## Number variance in a subvolume of a degenerate Fermi gas

**What is being counted.** Take noninteracting fermions of energy $\varepsilon_k=\hbar^2k^2/2m$ in an unbounded uniform space of dimension $d$. They are in grand canonical equilibrium at temperature $T$ and chemical potential $\mu$, with occupations $f_k=[e^{(\varepsilon_k-\mu)/k_BT}+1]^{-1}$. At $T=0$, $f_k$ is 1 for $k<k_F$ and 0 for $k>k_F$. Up to the numerical illustration, every quantity refers to one spin state, and $\gamma$ is Euler's constant.

Mark out a region $D$ of volume $V$ (a length if $d=1$) and count the particles in it:

$$N_D=\int_D\rho(\mathbf r)\,d^dr,\qquad \rho=\psi^\dagger\psi .$$

Its mean is $\bar N=nV$, where $n$ is the density, and its variance is $\sigma^2=\langle\delta N_D^2\rangle$. No wall surrounds $D$, so the ground state need not be an eigenstate of $N_D$. The whole system is made infinite before $D$ is made large.

**Where the minus sign comes from.** The anticommutation relations give

$$\rho(\mathbf r)\rho(\mathbf r')=\delta(\mathbf r-\mathbf r')\rho(\mathbf r)+\psi^\dagger(\mathbf r)\psi^\dagger(\mathbf r')\psi(\mathbf r')\psi(\mathbf r).$$

The Hamiltonian is quadratic and conserves particle number, so Wick's theorem reduces the average of the last term to products of

$$g(r)=\langle\psi^\dagger(0)\psi(\mathbf r)\rangle=\int\frac{d^dk}{(2\pi)^d}\,f_k\,e^{i\mathbf k\cdot\mathbf r},$$

which is real and even, with $g(0)=n$. The direct pairing gives $n^2$, which cancels against the product of the means. The exchange pairing needs an odd permutation of fermion operators and gives $-g^2$. Hence

$$\langle\delta\rho(\mathbf r)\,\delta\rho(0)\rangle=n\,\delta(\mathbf r)-g(r)^2 .$$

Integrate both points over $D$. At a fixed separation $\mathbf r$, the remaining integration yields $\Omega(\mathbf r)$, the volume common to $D$ and its copy shifted by $\mathbf r$:

$$\sigma^2=\bar N-\int d^dr\,\Omega(\mathbf r)\,g(r)^2 .\tag{1}$$

**The same statement in wavenumbers.** Define the static structure factor $S(q)$ so that $nS(q)$ is the Fourier transform of the density correlation. By the convolution theorem the transform of $g^2$ is $\int f_kf_{|\mathbf k+\mathbf q|}\,d^dk/(2\pi)^d$. With $W(\mathbf q)=\int_De^{-i\mathbf q\cdot\mathbf r}d^dr$,

$$\sigma^2=\int\frac{d^dq}{(2\pi)^d}\,|W(\mathbf q)|^2\,nS(q),\qquad nS(q)=\int\frac{d^dk}{(2\pi)^d}\,f_k\,(1-f_{|\mathbf k+\mathbf q|}).\tag{2}$$

At $T=0$, therefore, $S(q)$ is the fraction of the Fermi sea that a shift by $\mathbf q$ carries outside the sea.

**What the thermodynamic formula leaves out.** In (1) write $\Omega=V-(V-\Omega)$. Parseval's theorem gives $\int g^2d^dr=\int f_k^2\,d^dk/(2\pi)^d$, so the terms proportional to $V$ combine into $V\int f_k(1-f_k)\,d^dk/(2\pi)^d$. Since $f_k(1-f_k)=k_BT\,\partial f_k/\partial\mu$,

$$\sigma^2=k_BT\left(\frac{\partial\bar N}{\partial\mu}\right)_{T,V}+\int d^dr\,[V-\Omega(\mathbf r)]\,g(r)^2 .\tag{3}$$

The first term is the volume law, equal to $\bar NS(0)$. The second is nonnegative because $\Omega\le V$, and it collects pairs of points with one member inside $D$ and the other outside. At $T=0$ the first term vanishes and the second is the whole variance.

## One dimension at zero temperature

**Why a logarithm appears.** Shifting the interval $(-k_F,k_F)$ by $q$ exposes a length $\min(|q|,2k_F)$. With $n=k_F/\pi$, this gives $S=|q|/2k_F$ for $|q|<2k_F$ and $S=1$ beyond. A segment of length $L$ has $|W|^2=4\sin^2(qL/2)/q^2$. The linear $S$ multiplied by this $q^{-2}$ gives $dq/q$ between $q\sim1/L$ and $q=2k_F$.

With $u=qL/2$ and $a=k_FL$, and with both signs of $q$ included, (2) becomes

$$\sigma^2=\frac{2}{\pi^2}\left[\int_0^a\frac{\sin^2u}{u}\,du+a\int_a^\infty\frac{\sin^2u}{u^2}\,du\right].\tag{4}$$

**Where $\gamma$ and the 1 come from.** The cosine integral $\operatorname{Ci}(z)=-\int_z^\infty(\cos v/v)\,dv$ obeys $\int_0^z(1-\cos v)\,dv/v=\ln z+\gamma-\operatorname{Ci}(z)$. Putting $\sin^2u=(1-\cos2u)/2$ gives

$$C(a)\equiv\int_0^a\frac{\sin^2u}{u}\,du=\tfrac12\left[\ln2a+\gamma-\operatorname{Ci}(2a)\right],\tag{5}$$

and one integration by parts shows that $\operatorname{Ci}(2a)=O(1/a)$. In the second term in the bracket of (4), the constant part of $\sin^2u$ contributes $1/2$. The oscillating part is $O(1/a)$, again by parts. Thus, for $k_FL\gg1$,

$$\boxed{\sigma^2=\frac1{\pi^2}\left[\ln(2k_FL)+1+\gamma\right]+O\!\left(\frac1{k_FL}\right)}\tag{6}$$

The logarithm and $\gamma$ come from the linear part of $S$. The 1 comes from $|q|>2k_F$, where $S=1$.

## Three dimensions at zero temperature

**One piece of geometry serves twice.** Two unit balls whose centres are a distance $s\le2$ apart share two caps, of total volume

$$2\int_{s/2}^1\pi(1-z^2)\,dz=\frac{4\pi}{3}\,[1-w(s)],\qquad w(s)=\frac{3s}{4}-\frac{s^3}{16}.$$

Set $w=1$ for $s>2$. Applied to the Fermi sphere, this gives $S(q)=w(q/k_F)$, which starts as $3q/4k_F$. Applied to a spherical region of radius $R$, it gives $\Omega(r)=V[1-w(r/R)]$.

**Reduction to one integral.** Integration over the sphere gives

$$W(q)=\frac{4\pi R^2}{q}\,j_1(qR),\qquad j_1(u)=\frac{\sin u}{u^2}-\frac{\cos u}{u}.$$

Insert this in (2) with $n=k_F^3/6\pi^2$, $u=qR$ and $x=k_FR$:

$$\sigma^2=\frac{4x^3}{3\pi^2}\int_0^\infty w(u/x)\,j_1(u)^2\,du .$$

Splitting the range at $u=2x$ separates the linear, cubic and constant parts of $S$:

$$\sigma^2=\frac{x^2}{\pi^2}\int_0^{2x}u\,j_1^2\,du-\frac1{12\pi^2}\int_0^{2x}u^3j_1^2\,du+\frac{4x^3}{3\pi^2}\int_{2x}^\infty j_1^2\,du .\tag{7}$$

**The linear part repeats the one-dimensional integral.** Differentiation verifies that

$$u\,j_1^2=\frac{\sin^2u}{u}+\frac{d}{du}\left[\frac{\sin2u}{2u}-\frac{\sin^2u}{2u^2}\right].$$

The bracket tends to $1/2$ as $u\to0$ and is $O(1/x)$ at $u=2x$. By (5), the first integral in (7) is

$$C(2x)-\tfrac12+O(1/x)=\tfrac12\left[\ln4x+\gamma-1\right]+O(1/x).$$

**The other two parts fix the constant.** At large $u$, $j_1^2=(1+\cos2u)/2u^2+O(u^{-3})$. The second integral in (7) is therefore $x^2+O(x)$, and the third is $1/4x+O(x^{-2})$. In units of $x^2/2\pi^2$ the three terms contribute $\ln4x+\gamma-1$, $-1/6$ and $+2/3$. With the surface area $A=4\pi R^2$, this unit is $k_F^2A/8\pi^3$. For $k_FR\gg1$ the ground-state variance is

$$\boxed{\sigma_0^2=\frac{k_F^2A}{8\pi^3}\left[\ln(4k_FR)+\gamma-\frac12\right]+O(k_FR)}\tag{8}$$

Since $\bar N=2x^3/9\pi$, the ratio $\sigma_0^2/\bar N$ falls as $(\ln x)/x$.

**Why the area appears, whatever the shape.** Let $D$ have a smooth boundary and a fixed shape of linear size $L$. A shift $r\ll L$ carries out of $D$ a layer of volume $V-\Omega\simeq\frac12\oint|\hat{\mathbf n}\cdot\mathbf r|\,dA$, where $\hat{\mathbf n}$ is the surface normal. The mean of $|\cos\theta|$ over directions is $1/2$, so the direction average of this volume is $Ar/4$. The ground-state correlation function is

$$g_0(r)=\frac{k_F^2\,j_1(k_Fr)}{2\pi^2r}\simeq-\frac{k_F\cos k_Fr}{2\pi^2r^2}\qquad(k_Fr\gg1).\tag{9}$$

Averaged over its oscillation, $g_0^2$ is $k_F^2/8\pi^4r^4$, and (3) gives

$$\sigma_0^2\simeq\int_{1/k_F}^{L}4\pi r^2\,\frac{Ar}{4}\,\frac{k_F^2}{8\pi^4r^4}\,dr=\frac{k_F^2A}{8\pi^3}\ln(k_FL).$$

Separations below $1/k_F$, where $|g_0|\le n$, and above $L$, where $V-\Omega\le V$, each add a term of order $k_F^2A$. Rescaling $L$ by a fixed factor does the same. The coefficient of the logarithm is thus independent of the shape and of the length chosen as $L$, while the constant in (8) belongs to the sphere with $L=R$.

## Raising the temperature

**The new length.** Keep $n$ fixed, and define $k_F$, $\varepsilon_F$ and $v_F=\hbar k_F/m$ by their ground-state values. Introduce

$$\xi=\frac{\hbar v_F}{\pi k_BT},\qquad k_F\xi=\frac{2\varepsilon_F}{\pi k_BT},\qquad t=\frac R\xi .$$

What follows is the leading order for $k_FR\gg1$ and $k_F\xi\gg1$ at fixed $t$.

**How temperature cuts off the tail of $g$.** The identity $f(\varepsilon)=\int_\varepsilon^\infty(-\partial f/\partial\varepsilon')\,d\varepsilon'$ writes the Fermi function as an average of sharp steps. Hence $g$ is the average of $g_0$ over Fermi spheres of radius $k'=\sqrt{2m\varepsilon'}/\hbar$. In the variable $z=(\varepsilon'-\mu)/k_BT$ the weight is $dz/[4\cosh^2(z/2)]$. Extending $z$ over the whole real line adds a weight less than $e^{-\mu/k_BT}$.

The Sommerfeld expansion gives $\mu-\varepsilon_F=O(k_B^2T^2/\varepsilon_F)$, so

$$k'=k_F+\frac{z}{\pi\xi}+O\!\left(\frac{1+z^2}{k_F\xi^2}\right).$$

For $r\le2R$ the last term changes the phase $k'r$ by an amount of order $1/k_F\xi$. Replacing $k'$ by $k_F$ in the amplitude of (9) makes a relative change of the same order. At leading order the term linear in $z$ remains in the phase, and it is averaged with the Fourier integral

$$\int_{-\infty}^\infty\frac{e^{izy/\pi}\,dz}{4\cosh^2(z/2)}=\frac{y}{\sinh y}.$$

With $y=r/\xi$, the result for $k_Fr\gg1$ is

$$g(r)\simeq-\frac{k_F\cos k_Fr}{2\pi^2r^2}\,\frac{y}{\sinh y}.\tag{10}$$

The power-law tail that produced the logarithm now decays exponentially beyond $\xi$.

**The change in the variance.** At fixed density $\bar N$ cancels when (1) is taken at two temperatures:

$$\sigma^2-\sigma_0^2=\int d^3r\,\Omega\,(g_0^2-g^2).$$

For $k_Fr\lesssim1$, the mean and the mean square of $k'-k_F$ give $g-g_0=O(n/k_F^2\xi^2)$. That range contributes $O(x)$ at fixed $t$, one order below $x^2$. Elsewhere use (9) and (10), and replace $\cos^2k_Fr$ by $1/2$, as the Riemann–Lebesgue lemma allows at leading order. Because $Vk_F^2/2\pi^3\xi=(k_F^2A/8\pi^3)(4t/3)$,

$$\sigma^2-\sigma_0^2=\frac{k_F^2A}{8\pi^3}\,\Phi(t),\qquad \Phi(t)=\frac{4t}{3}\int_0^{2t}[1-w(y/t)]\left(\frac1{y^2}-\frac1{\sinh^2y}\right)dy .$$

The last factor is the second derivative of $\ln(\sinh y/y)$. Integrate by parts twice. The boundary terms vanish, since this logarithm and its slope are zero at $y=0$, while $1-w$ and its slope are zero at $y=2t$. The second derivative of $1-w(y/t)$ with respect to $y$ is $3y/8t^3$, so

$$\boxed{\sigma^2\simeq\frac{k_F^2A}{8\pi^3}\left[\ln(4k_FR)+\gamma-\frac12+\Phi(t)\right],\qquad \Phi(t)=\frac1{2t^2}\int_0^{2t}y\,\ln\frac{\sinh y}{y}\,dy}\tag{11}$$

**The volume law cannot be added to the ground-state result.** The density of states at the Fermi level is $k_F^2/2\pi^2\hbar v_F$ per unit volume. The first term of (3) is then, at leading order,

$$\sigma_V^2=\frac{Vk_F^2\,k_BT}{2\pi^2\hbar v_F}=\frac{k_F^2A}{8\pi^3}\,\frac{4t}{3},\tag{12}$$

which is linear in $T$. For $t\ll1$, however, $\ln(\sinh y/y)\simeq y^2/6$ gives $\Phi\simeq t^2/3$, which is quadratic in $T$. In a sphere much smaller than $\xi$, the second term of (3) loses, to first order in $t$, what the first term gains.

**When the volume law takes over.** For $t\gg1$ write $\ln(\sinh y/y)=y-\ln2y+\ln(1-e^{-2y})$. In $\Phi$ the first piece gives $4t/3$ and the second gives $-\ln4t+1/2$. The third has a convergent integral and gives $O(t^{-2})$. Substitution in (11) cancels $R$ from the logarithm:

$$\sigma^2\simeq k_BT\frac{\partial\bar N}{\partial\mu}+\frac{k_F^2A}{8\pi^3}\left[\ln(k_F\xi)+\gamma\right]\qquad(R\gg\xi).\tag{13}$$

The boundary term is now a plain area law, with its logarithm frozen at the thermal length. By (12), the two terms are equal at

$$R_*=\frac34\,\xi\left[\ln(k_F\xi)+\gamma\right]=\frac{3}{4\pi}\,\frac{\hbar v_F}{k_BT}\left[\ln(k_F\xi)+\gamma\right].\tag{14}$$

For large $\ln(k_F\xi)$ this radius lies in the range $R\gg\xi$ used to find it. The volume law dominates for $R\gg R_*$, a scale set by $\hbar v_F/k_BT$ multiplied by a logarithm of the degeneracy.

## A sphere in the free-electron model of sodium

Take noninteracting electrons of mass $m_e$ with an assumed total density $n_e=$ 25 nm$^{-3}$, at $T=$ 300 K. All the values below belong to this model. The two spin states are statistically independent, so $n=n_e/2$, and the means and variances found above are doubled.

Then $k_F=(3\pi^2n_e)^{1/3}=$ 9.05 nm$^{-1}$, $\varepsilon_F=$ 3.12 eV and $\xi=$ 8.49 nm. The product $k_F\xi$ is 76.8, so the gas is degenerate. The table includes both spins.

| $R$ (nm) | $R/\xi$ | Mean number | Variance at $T=0$, from (8) | Variance at 300 K, from (11) | Volume law, from (12) |
|---|---|---|---|---|---|
| 2 | 0.236 | 838 | 145 | 145 | 10.4 |
| 30 | 3.53 | 2.83 × 10⁶ | 5.27 × 10⁴ | 7.18 × 10⁴ | 3.52 × 10⁴ |
| 300 | 35.3 | 2.83 × 10⁹ | 6.99 × 10⁶ | 3.88 × 10⁷ | 3.52 × 10⁷ |

For the smallest sphere, numerical integration of (1) at $T=0$ gives 144.52, against 144.56 from the expansion (8). Warming to 300 K adds 0.61 to this variance, less than a tenth of the volume term 10.4.

Equation (14) puts the crossover at $R_*=$ 31.3 nm, where the sphere holds 3.21 × 10⁶ electrons on average. The volume law supplies 7.2% of the variance at $R=$ 2 nm, 49% at 30 nm and 91% at 300 nm.

The variance (11) at 300 K is compared in the figure with the ground-state result (8) and the volume law (12) as $R$ grows at fixed $n_e=$ 25 nm$^{-3}$, each counted for both spins and divided by $k_F^2A/4\pi^3$. For $R$ below $\xi=$ 8.49 nm the warm gas stays close to the ground state, whose variance per unit area rises only logarithmically. The volume law supplies about half of the variance at $R_*=$ 31.3 nm and approaches the whole of it only for $R\gg R_*$.

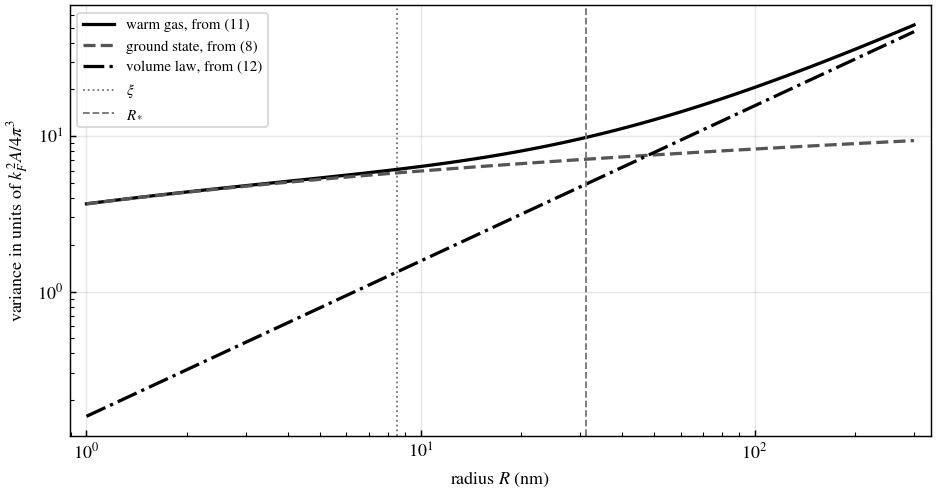

